# Poole–Frenkel slope and compensation factor of a Ta₂O₅ capacitor

## The problem and the data

A capacitor with a Ta₂O₅ film leaks because oxygen-vacancy donors release electrons into the conduction band. From its current density $J$ at fields $F$ around 1.0 MV/cm we want three parameters: the compensation factor $r$ that enters the slope of $\ln(J/F)$ against $\sqrt F$, the donor depth $E_D$, and the fraction $\theta$ of donors compensated by acceptors.

All readings on this page were made for the exercise and are rounded as data are. What we infer from them belongs to the model film and is no statement about real Ta₂O₅.

The film has thickness $d$ = 50 ± 1 nm and optical refractive index $\nu$ = 2.08 ± 0.02. The current is read at five voltages $V$ and at the two temperatures $T_1$ = 300 K and $T_2$ = 360 K.

| $V$ (V) | $F=V/d$ (MV/cm) | $J$ at $T_1$ (A/cm²) | $J$ at $T_2$ (A/cm²) |
|---|---|---|---|
| 3.20 | 0.64 | 3.8 × 10⁻⁸ | 8.7 × 10⁻⁶ |
| 4.05 | 0.81 | 1.8 × 10⁻⁷ | 3.8 × 10⁻⁵ |
| 5.00 | 1.00 | 9.6 × 10⁻⁷ | 1.4 × 10⁻⁴ |
| 6.05 | 1.21 | 4.7 × 10⁻⁶ | 5.8 × 10⁻⁴ |
| 7.20 | 1.44 | 2.1 × 10⁻⁵ | 0.0021 |

Each value of $\ln J$ has a standard deviation $s$ = 0.04, rounding included. The errors of the ten currents, of $d$ and of $\nu$ are independent, and voltages and temperatures are taken as free of error. We propagate errors to first order. The standard deviation of a quantity $X$ is written $s_X$, and every ± is one standard deviation.

## The model

We use SI units, with $q$ the elementary charge and $k_B$ the Boltzmann constant. The results hold under five premises.

1. Each vacancy is an isolated donor with one level at depth $E_D$ below the conduction-band edge and degeneracy factor $g$. It is neutral when occupied and carries $+q$ when empty. The donor density is $N_D$. Acceptors of density $N_A<N_D$ are all filled, and $\theta=N_A/N_D$.
2. The film is neutral, the field is uniform, and the contacts supply the current that the bulk carries. Thus $J=q\mu nF$, where $n$ is the density of free electrons and the mobility $\mu$ is independent of field and temperature.
3. The free electrons are non-degenerate, with an effective density of states $N_c\propto T^{3/2}$.
4. An escaping electron is screened by the electronic polarisation alone, so the permittivity in its potential energy is $\varepsilon=\varepsilon_0\nu^2$.
5. The field multiplies the emission rate by $\exp(\Delta/k_BT)$, where $\Delta<E_D$ is the lowering of the barrier along the direction of the force on the electron. The capture coefficient is independent of the field.

To turn currents into densities we assume the round model values $\mu$ = 1 cm²/(V s), $N_c(T_1)$ = 1.0 × 10¹⁹ cm⁻³ and $g$ = 2. They do not enter the inferred $r$ or $E_D$.

### Barrier lowering

Let $x$ be the distance from the donor along the force on the electron. Measured from the band edge at the donor's position without the Coulomb term, the potential energy is

$$U(x)=-\frac{q^2}{4\pi\varepsilon x}-qFx .$$

Its maximum lies at $x_m=\sqrt{q/(4\pi\varepsilon F)}$, where each of the two terms equals $-qFx_m$. The barrier is therefore lowered by

$$\Delta=2qFx_m=\beta\sqrt F,\qquad \beta=\sqrt{\frac{q^3}{\pi\varepsilon}} . \tag{1}$$

An electron at distance $x$ from a metal electrode is instead attracted by its image at distance $2x$. Integrating the force $q^2/[4\pi\varepsilon(2x)^2]$ gives the energy $-q^2/(16\pi\varepsilon x)$, a quarter of the donor term. The lowering scales as the square root of this coefficient, so the Poole–Frenkel lowering (1) is twice the Schottky lowering.

### Where the factor r comes from

Let $N_D^+$ be the density of empty donors, $e_n$ the emission rate and $c_n$ the capture coefficient. In the steady state $e_n(N_D-N_D^+)=c_n nN_D^+$, and neutrality requires $N_D^+=n+N_A$. Detailed balance at zero field gives $e_n/c_n=(N_c/g)\exp(-E_D/k_BT)$. With premise 5,

$$\frac{n(n+N_A)}{N_D-N_A-n}=K,\qquad K=\frac{N_c}{g}\exp\left(-\frac{E_D-\beta\sqrt F}{k_BT}\right). \tag{2}$$

We define the compensation factor as the logarithmic derivative

$$r\equiv\frac{d\ln K}{d\ln n}=1+\frac{n}{n+N_A}+\frac{n}{N_D-N_A-n}. \tag{3}$$

Both fractions are positive and increase with $n$. At fixed temperature $J/F$ is proportional to $n$, and $d\ln K/d\sqrt F=\beta/k_BT$. The local slope of the plot is then

$$\frac{d\ln(J/F)}{d\sqrt F}=\frac{1}{r\,k_BT}\sqrt{\frac{q^3}{\pi\varepsilon}} . \tag{4}$$

The plot becomes a straight line in two limits.

- **Strong compensation**, $n\ll N_A$ and $n\ll N_D-N_A$. The acceptors fix the number of empty donors, $n=K(N_D-N_A)/N_A$, and $r=1$.
- **No compensation**, $N_A\ll n\ll N_D$. Each free electron leaves one empty donor behind, $n=\sqrt{N_DK}$, and $r=2$.

## Step 1: fit a line at each temperature

Take the middle voltage as the reference $V_0$, with $F_0=V_0/d$ and $\Delta_0=\beta\sqrt{F_0}$. Define

$$u=\sqrt{V/V_0}-1,\qquad y=\ln\frac{J}{F\sigma_*},$$

with the reference conductivity $\sigma_*$ = 1 S/cm. For constant $r$, equation (4) integrates to

$$y=a+bu,\qquad b=\frac{\Delta_0}{r\,k_BT}. \tag{5}$$

The five values $u_i$ run in equal steps from -0.2 to 0.2, so $\sum u_i=0$ and $Q=\sum u_i^2$ = 0.10. The least-squares equations then separate:

$$a=\frac15\sum_i y_i,\qquad b=\frac1Q\sum_i u_iy_i .$$

Both are linear in the $y_i$, whose current errors are independent. Adding variances gives $s_a=s/\sqrt5$ = 0.018 and $s_b=s/\sqrt Q$ = 0.13. The covariance of $a$ and $b$ is $s^2\sum u_i/(5Q)=0$.

A thickness error $\delta d$ acts differently. It leaves every $u_i$ unchanged and shifts every $y_i$ by the same amount $\delta d/d$. It therefore shifts both intercepts equally and leaves the slopes alone. We carry it separately from $s_a$.

| Series $j$ | $a_j$ | $b_j$ | $D_j=b_jk_BT_j$ (eV) |
|---|---|---|---|
| 1 | -27.697 | 13.87 | 0.3585 ± 0.0033 |
| 2 | -22.660 | 11.67 | 0.3622 ± 0.0039 |

The squared residuals, divided by $s^2$, sum to $\chi^2$ = 6.7 for six degrees of freedom.

## Step 2: find r

By (5), each $D_j$ estimates $D=\Delta_0/r$. The two values differ by less than the standard deviation of their difference, 0.0051 eV, so we combine them. Their variances are $(k_BT_js_b)^2$, and the inverse-variance mean is

$$D=\frac{D_1T_1^{-2}+D_2T_2^{-2}}{T_1^{-2}+T_2^{-2}},\qquad s_D=\frac{k_Bs_b}{\sqrt{T_1^{-2}+T_2^{-2}}}.$$

This gives $D$ = 0.3600 ± 0.0025 eV. Inserting (1) and premise 4 into $D=\Delta_0/r$ yields

$$r\,\nu=\frac1D\sqrt{\frac{q^3V_0}{\pi\varepsilon_0d}} . \tag{6}$$

The slopes thus determine the product $r\nu$ = 2.11 and cannot separate its factors. They fit $r=1$ with $\nu$ = 2.11 as well as they fit $r=2$ with $\nu$ = 1.05. The optical reading decides between the two. With it, (1) gives $\Delta_0$ = 0.365 eV, with the barrier top at $x_m$ = 1.82 nm.

The logarithmic differential of (6) is

$$\frac{\delta r}{r}=-\frac{\delta D}{D}-\frac{\delta\nu}{\nu}-\frac{\delta d}{2d}.$$

The three errors are independent, because $D$ contains neither $d$ nor $\nu$. Hence

$$\left(\frac{s_r}{r}\right)^2=\left(\frac{s_D}{D}\right)^2+\left(\frac{s_\nu}{\nu}\right)^2+\left(\frac{s_d}{2d}\right)^2. \tag{7}$$

The three relative contributions are 0.70 %, 0.96 % and 1.00 %, and the result is

**$r$ = 1.013 ± 0.016.**

This lies within one standard deviation of 1, so the data select strong compensation. The currents make the smallest contribution to (7). Even with noise-free currents, $s_r$ would remain 0.014.

Step 2 finds $r$ from the slopes, and the plot of $y$ against $u$ shows this for the readings at $T_1$ = 300 K and $T_2$ = 360 K. The lines are (5) with the fitted intercepts $a_j$ and with slopes calculated for $r=1$ and $r=2$ from $\nu$ = 2.08 and $d$ = 50 nm. At both temperatures the readings follow the line for strong compensation and rise about twice as steeply as the line for no compensation.

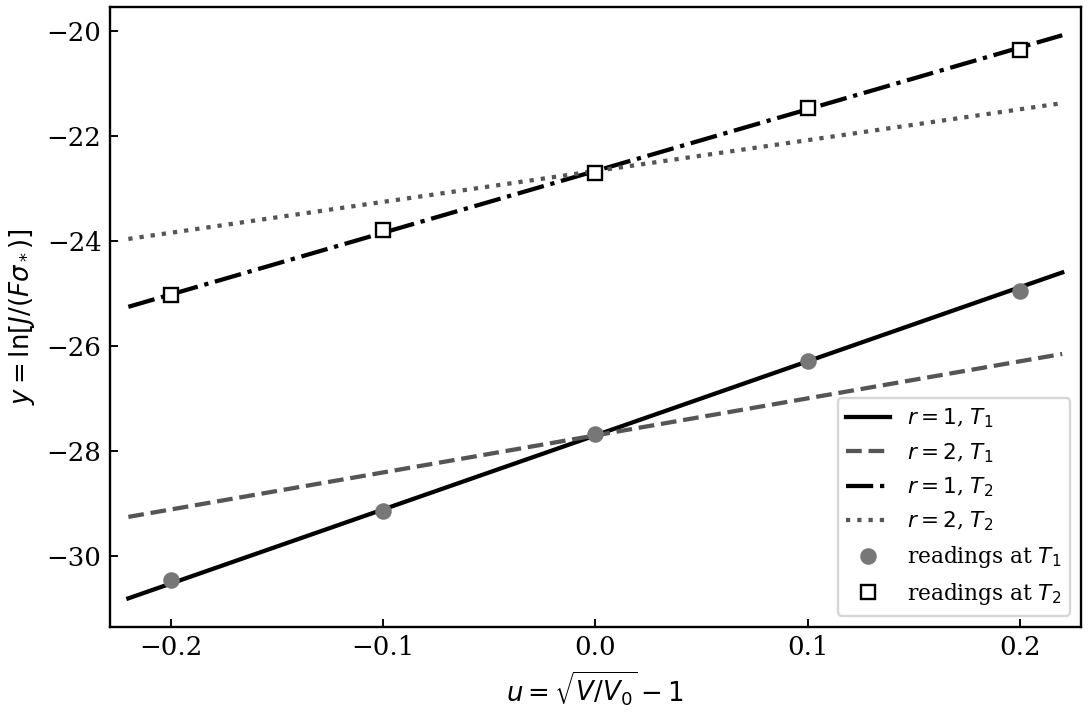

## Step 3: what r says about the acceptors

Equation (3) turns an upper limit on $r$ into a lower limit on $N_A$. To allow for $r$ varying along the curve, write the least-squares slope as

$$b=\frac{\sum_{i<k}(u_k-u_i)^2\,\dfrac{y_k-y_i}{u_k-u_i}}{\sum_{i<k}(u_k-u_i)^2}.$$

This is a mean of chord slopes with positive weights. For error-free data, the mean value theorem makes each chord slope equal to a local slope $\Delta_0/(rk_BT)$ somewhere in the interval. Since $n$ rises with the field and $r$ rises with $n$, the fitted $r$ is at least the local $r$ at the lowest field.

We apply this to the series at $T_2$, which has the larger electron densities. Equations (6) and (7), with $D_2$ in place of $D$, give $r$ = 1.007 ± 0.018. Two standard deviations above this lies $r_{\max}$ = 1.043. At the lowest field $n=J/(q\mu F)$ = 8.5 × 10⁷ cm⁻³. Dropping the last, positive term of (3) gives $n/(n+N_A)\le r_{\max}-1$, or

$$N_A\ge n\,\frac{2-r_{\max}}{r_{\max}-1}.$$

For the assumed mobility the limit is 1.9 × 10⁹ cm⁻³. The slope sets no upper limit, because increasing $N_A$ and $N_D$ together drives (3) towards 1. A value $r=1$ says that acceptors outnumber the free electrons. The fraction $\theta$ has to come from the intercepts.

## Step 4: find the donor depth

From here on we adopt the limit $r=1$, so that $\Delta_0=D$. Let $W=E_D-\Delta_0$ be the barrier that remains at $V_0$. The strong-compensation form of (2) gives

$$a_j=L+\frac32\ln\frac{T_j}{T_1}-\frac{W}{k_BT_j},\qquad e^L=\frac{q\mu N_c(T_1)}{g\,\sigma_*}\,\frac{1-\theta}{\theta}. \tag{8}$$

Subtracting the two intercepts eliminates $L$:

$$W=\frac{a_2-a_1-\frac32\ln(T_2/T_1)}{G},\qquad G=\frac1{k_BT_1}-\frac1{k_BT_2}. \tag{9}$$

The thickness error cancels in $a_2-a_1$, so $s_W=\sqrt2\,s_a/G$ and $W$ = 0.7390 ± 0.0039 eV.

The depth is $E_D=W+D$. Here $W$ is built from intercepts and $D$ from slopes, and these are uncorrelated. Therefore $s_{E_D}^2=s_W^2+s_D^2$, and

**$E_D$ = 1.099 ± 0.005 eV.**

Neither $s_d$ nor $s_\nu$ enters this error. Thickness and index served to select the limit, and the depth then follows from currents, voltages and temperatures.

The choice of limit matters far more than this error. With $r=2$, the relation $n=\sqrt{N_DK}$ halves every exponent. The coefficient $3/2$ in (9) becomes $3/4$, giving a value $W'$, and the same data would yield $E_D=2(W'+D)$ = 2.24 eV.

## Step 5: find the compensated fraction

Insert (9) into (8) and write $\lambda=T_2/(T_2-T_1)$ = 6.0:

$$L=\lambda a_2-(\lambda-1)a_1-\tfrac32\lambda\ln(T_2/T_1).$$

The current errors of the two intercepts are amplified by $\lambda$ and $\lambda-1$. The common shift $\delta d/d$ passes through once, because the coefficients of $a_2$ and $a_1$ sum to 1. Thus

$$s_L^2=\left[\lambda^2+(\lambda-1)^2\right]s_a^2+\left(\frac{s_d}{d}\right)^2,$$

and $L$ = 0.89 ± 0.14. Solving the second relation in (8) gives

$$\theta=\left[1+\frac{g\,\sigma_*e^L}{q\mu N_c(T_1)}\right]^{-1},\qquad s_\theta=\theta(1-\theta)\,s_L,$$

where the error follows from $d\theta/dL=-\theta(1-\theta)$. The result is

**$\theta$ = 0.248 ± 0.026.**

This value rests on the assumed $\mu N_c/g$. The data fix the product of that quantity with $(1-\theta)/\theta$, so doubling the assumed mobility halves $(1-\theta)/\theta$.

## Consistency and dependence on the premises

To check the adopted limit, assume a donor density $N_D$ = 1.0 × 10¹⁸ cm⁻³, so that $N_A$ = 2.5 × 10¹⁷ cm⁻³. We solve the full quadratic (2) with the inferred $E_D$ and $\theta$ and with $\Delta_0=D$. At $F_0$ it returns 9.36 × 10⁻⁷ A/cm² at $T_1$ and 1.44 × 10⁻⁴ A/cm² at $T_2$, each within one standard deviation of its reading.

At the highest field and temperature, where $r$ is largest, (3) gives $r-1$ = 4.9 × 10⁻⁸. The lowering there is 0.432 eV, which is below $E_D$ as premise 5 requires.

Finally, replace the constant mobility of premise 2 by $\mu\propto T^m$, keeping its value at $T_1$. The slopes, and hence $r$, are unchanged. In (8) and (9) the coefficient $3/2$ becomes $3/2+m$, so

$$\delta E_D=-\frac{m\ln(T_2/T_1)}{G},\qquad \delta L=-m\lambda\ln\frac{T_2}{T_1}.$$

For $m=1$ the depth falls by 0.028 eV and $L$ falls by 1.09. Both shifts exceed the standard deviations found above. The quoted errors of $E_D$ and $\theta$ are therefore conditional on the temperature law of the mobility, while the result for $r$ is independent of it.